MODE-RESOLVED PHONON TRANSMISSION AT A MoS₂ STEP

PROBLEM

A MoS₂ sheet has one layer on the left of a straight step and two layers on the right. A phonon wave meets the step at normal incidence from the monolayer.

Model
• Cells n = …, −1, 0 hold layer 1. Cells n = 1, 2, … hold layers 1 and 2. Layer 1 runs through; layer 2 starts at n = 1 with a free edge.
• One rigid MoS₂ unit per layer and cell, mass m. It fills a block of length a along x, width b = √3a/2 and height d = c/2 (two layers per lattice constant c).
• Units move along x, all alike along the step.
• Spring k joins neighbours within a layer. Spring κ joins the two units of a bilayer cell.
• The springs are assumed to follow from the bulk elastic constants, with the same values on both sides.

Data
• a = 3.16 Å, c = 12.294 Å (2H, 300 K; listed by arXiv:1605.07067)
• C₁₁ = 238 GPa, C₄₄ = 19 GPa (listed by Enrique Guerrero 2021)
• Masses: Mo 95.95 amu, S 32.06 amu
• Frequencies: f₁ = 0.8 THz, f₂ = 0.5 THz

Find
(a) the springs and the lead modes at f₁;
(b) a formula for the transmission amplitude between single modes;
(c) its values at f₁, with checks against the Caroli trace, unitarity, reciprocity and the channel bound;
(d) a closed form by wave matching;
(e) the transmission at f₂.

SOLUTION

(a) Springs and lead modes

Stretch: strain Δu/a, stress C₁₁Δu/a, area bd.
k = C₁₁bd/a = 127 N/m

Interlayer shear: strain Δu/d, stress C₄₄Δu/d, area ab.
κ = C₄₄ab/d = 2.67 N/m

With m = 160.07 amu:
g = k/m = 477 ps⁻²
s = κ/m = 10.1 ps⁻²

Convention: time factor e^(−iωt). The equation of motion is ω²u = Du, where D is the spring matrix divided by m.

Within a lead, neighbouring cells couple through −g times the unit matrix. The block of one cell is
H_L = 2g, H_R = [[2g+s, −s], [−s, 2g+s]].

The columns of U are the eigenvectors of H:
U_L = 1
U_R: S = (1, 1)/√2 and A = (1, −1)/√2

U is real and orthogonal, so U⁻¹ = U†. The Bloch factors are Λ = diag(e^(iqa)), with
L and S: ω² = 2g(1 − cos θ), θ = qa
A: ω² = 2s + 2g(1 − cos φ), φ = qa

Differentiating ω² with respect to q gives the diagonal entries of V:
v = (ag/ω) sin(qa).

L and S propagate for 0 < ω² < 4g, and A for 2s < ω² < 2s + 4g. The A band starts at
f_A = √(2s)/2π = 0.714 THz.

Since f_A < f₁ < √g/π, there are M_L = 1 and M_R = 2 open channels. At f₁, ω = 5.03 rad/ps:

Mode | qa (rad) | v (km/s)
L | 0.231 | 6.85
S | 0.231 | 6.85
A | 0.104 | 3.11

(b) Amplitude between modes

Incoming amplitudes α, reflected β, transmitted γ:
n ≤ 0: u_n = U_L(Λ_Lⁿ α + Λ_L⁻ⁿ β)
n ≥ 1: u_n = U_R Λ_Rⁿ⁻¹ γ

The Bloch matrix F = UΛU⁻¹ carries an outgoing wave one cell further out. Hence
u₂ = F_R u₁
u₋₁ = F_L u₀ + U_L(Λ_L⁻¹ − Λ_L)α.

Insert both into the equations of motion of cells 0 and 1. Let D_C be the block of D for these two cells:
(ω² − D_C − Σ)(u₀, u₁) = (Q, 0)
Σ = −g diag(F_L, F_R)
Q = gU_L(Λ_L − Λ_L⁻¹)α = (2iω/a) U_L V_L α

Define G = (ω² − D_C − Σ)⁻¹. Its block from cell 0 to cell 1 is G_RL. Then
γ = U_R⁻¹u₁ = (2iω/a) U_R⁻¹ G_RL (U_L†)⁻¹ V_L α.

Power: the mean of force times velocity on one spring is ½kω sin(qa)|amplitude|² = ½mω²(v/a)|amplitude|². Flux amplitudes therefore carry a factor √(v/a). With a_L and a_R the cell lengths of the leads,

t = (2iω/√(a_L a_R)) V_R^½ U_R⁻¹ G_RL (U_L†)⁻¹ V_L^½.

Here a_L = a_R = a. An evanescent mode has no flux, so its row is dropped from t; its Bloch factor stays in Σ.

Full scattering matrix: for each lead put W = (U†)⁻¹(2ωV/a)^½ with propagating columns, and join the two blocks diagonally. Incidence from the right follows by the mirrored steps. At an end cell the outgoing amplitude is U⁻¹u minus the incoming one, so

S = −1 + iW†GW.

Four consequences:

1. Caroli trace. From Σ, Γ = i(Σ − Σ†) = WW†. Since t = iW_R†G_RL W_L,
Tr t†t = Tr(Γ_R G_RL Γ_L G_RL†).

2. Unitarity. G − G† = G†(Σ − Σ†)G = −iG†ΓG. So
S†S = 1 − iW†(G − G†)W + W†G†ΓGW = 1.

3. Reciprocity. D_C and Σ are symmetric, hence G is. W is real, hence S = Sᵀ.

4. Bound. Unitarity gives r†r + t†t = 1, so each eigenvalue of t†t lies between 0 and 1. At most min(M_L, M_R) of them are nonzero. Hence T = Tr t†t ≤ min(M_L, M_R).

(c) Values at f₁

In the order (cell 0; cell 1, layer 1; cell 1, layer 2):

D_C = [[2g, −g, 0], [−g, 2g+s, −s], [0, −s, g+s]]

The last entry has g in place of 2g because of the free edge. Inversion gives G_RL:

Layer | Re G (ps²) | Im G (ps²)
1 | 0.00105 | −0.00554
2 | −2.46 × 10⁻⁴ | 0.00212

Prefactors:
L → S: 2ωv_L/a = 218 ps⁻²
L → A: 2ω√(v_A v_L)/a = 147 ps⁻²

With G₁ and G₂ the two entries above, ps⁻² × ps² leaves pure numbers:
|t_S| = (2ωv_L/a)|G₁ + G₂|/√2 = 0.541
|t_A| = (2ω√(v_A v_L)/a)|G₁ − G₂|/√2 = 0.807

All |S|² (row: outgoing, column: incoming):

Out \ In | L | S | A
L | 0.0550 | 0.2929 | 0.6520
S | 0.2929 | 0.3811 | 0.3260
A | 0.6520 | 0.3260 | 0.0219

Checks
• Mode sum: T = |t_S|² + |t_A|² = 0.9450. Caroli trace: 0.9450.
• Each column sums to 1 within rounding, and S†S = 1 also holds off the diagonal.
• The table is symmetric, as S = Sᵀ requires.
• T < 1 = min(M_L, M_R), although two channels are open on the right.

Mode A takes the larger part of the transmitted power.

(d) Closed form by wave matching

Write λ = e^(iθ), μ = e^(iφ). Let x_n and y_n be the displacements of layers 1 and 2. Extend the bilayer wave to n = 0:
x₀ = (γ_S/λ + γ_A/μ)/√2, x₁ = (γ_S + γ_A)/√2
and the same for y with −γ_A.

Free edge: the missing spring carries no force, so y₀ = y₁:
γ_A = γ_S μ(1 − λ)/[λ(1 − μ)].

Layer 1 runs through: x₀ = α + β and x₁ = αλ + β/λ. Eliminate β:
α(λ − 1/λ) = x₁ − x₀/λ.

Insert x₀, x₁ and γ_A, then divide by 1 − λ⁻²:
√2 λα = γ_S {1 + (1 − λμ)/[(1 + λ)(1 − μ)]}.

Define z = tan(θ/2)/tan(φ/2) = (1 − λ)(1 + μ)/[(1 + λ)(1 − μ)]. The fraction in braces equals (1 + z)/2. Therefore
γ_S = 2√2 λα/(3 + z).

Where L, S and A all propagate (2s < ω² < 4g), with v_S = v_L and v_A/v_L = sin φ/sin θ:
|t_S|² = 8/(3 + z)²
|t_A|² = 8z/(3 + z)²
T = 8(1 + z)/(3 + z)² = 1 − (z − 1)²/(z + 3)²

At f₁, z = 2.23, which gives T = 0.9450, as in (c).

(e) Transmission at f₂

Here f₂ < f_A, so M_L = M_R = 1. Mode A is evanescent: φ = iη and μ = e^(−η), with
cosh η = 1 + (2s − ω²)/(2g).

The matching steps hold unchanged with z = −iζ, ζ = tan(θ/2)/tanh(η/2). Mode S alone carries flux:
T = |t_S|² = 8/(9 + ζ²).

Values: θ = 0.144 rad, η = 0.146, ζ = 0.987.
T = 0.8021; Caroli trace: 0.8021.

Two limits for 0 < s < 2g:
• ω → 0: θ → 0 while η stays finite, so ζ → 0 and T → 8/9.
• f → f_A from below: η → 0, so ζ → ∞ and T → 0. From above: φ → 0, so z → ∞ and again T → 0. At its onset the A mode turns the step of this model into a perfect reflector.

The relative distance δ = |f − f_A|/f_A from the onset at f_A = 0.714 THz is varied on a logarithmic scale, with the springs and masses of (a) held fixed. Towards the onset, at the left, T falls to zero from both sides, but at equal δ it is larger above f_A than below. Close above the onset nearly all the transmitted power is in mode A; farther away S takes a growing share.

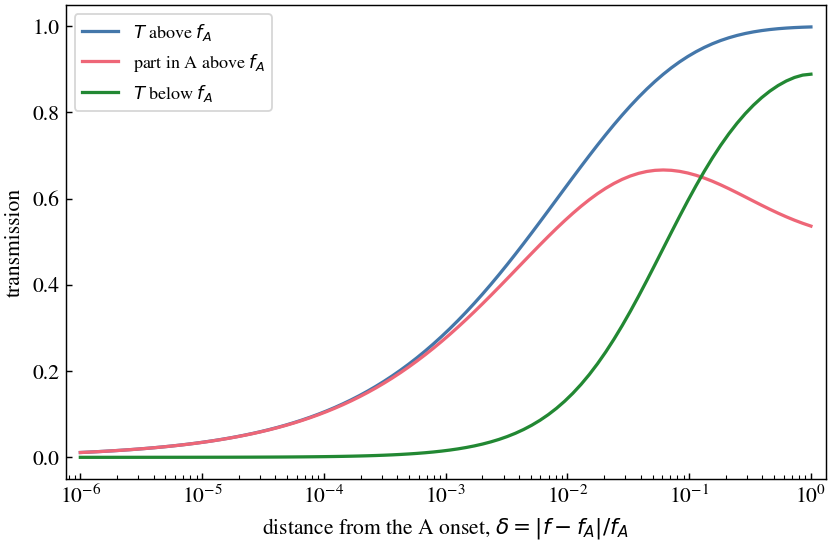

RESULT

For this spring model of the step:
T(f₁) = 0.945, split into 0.293 in S and 0.652 in A
T(f₂) = 0.802, all in S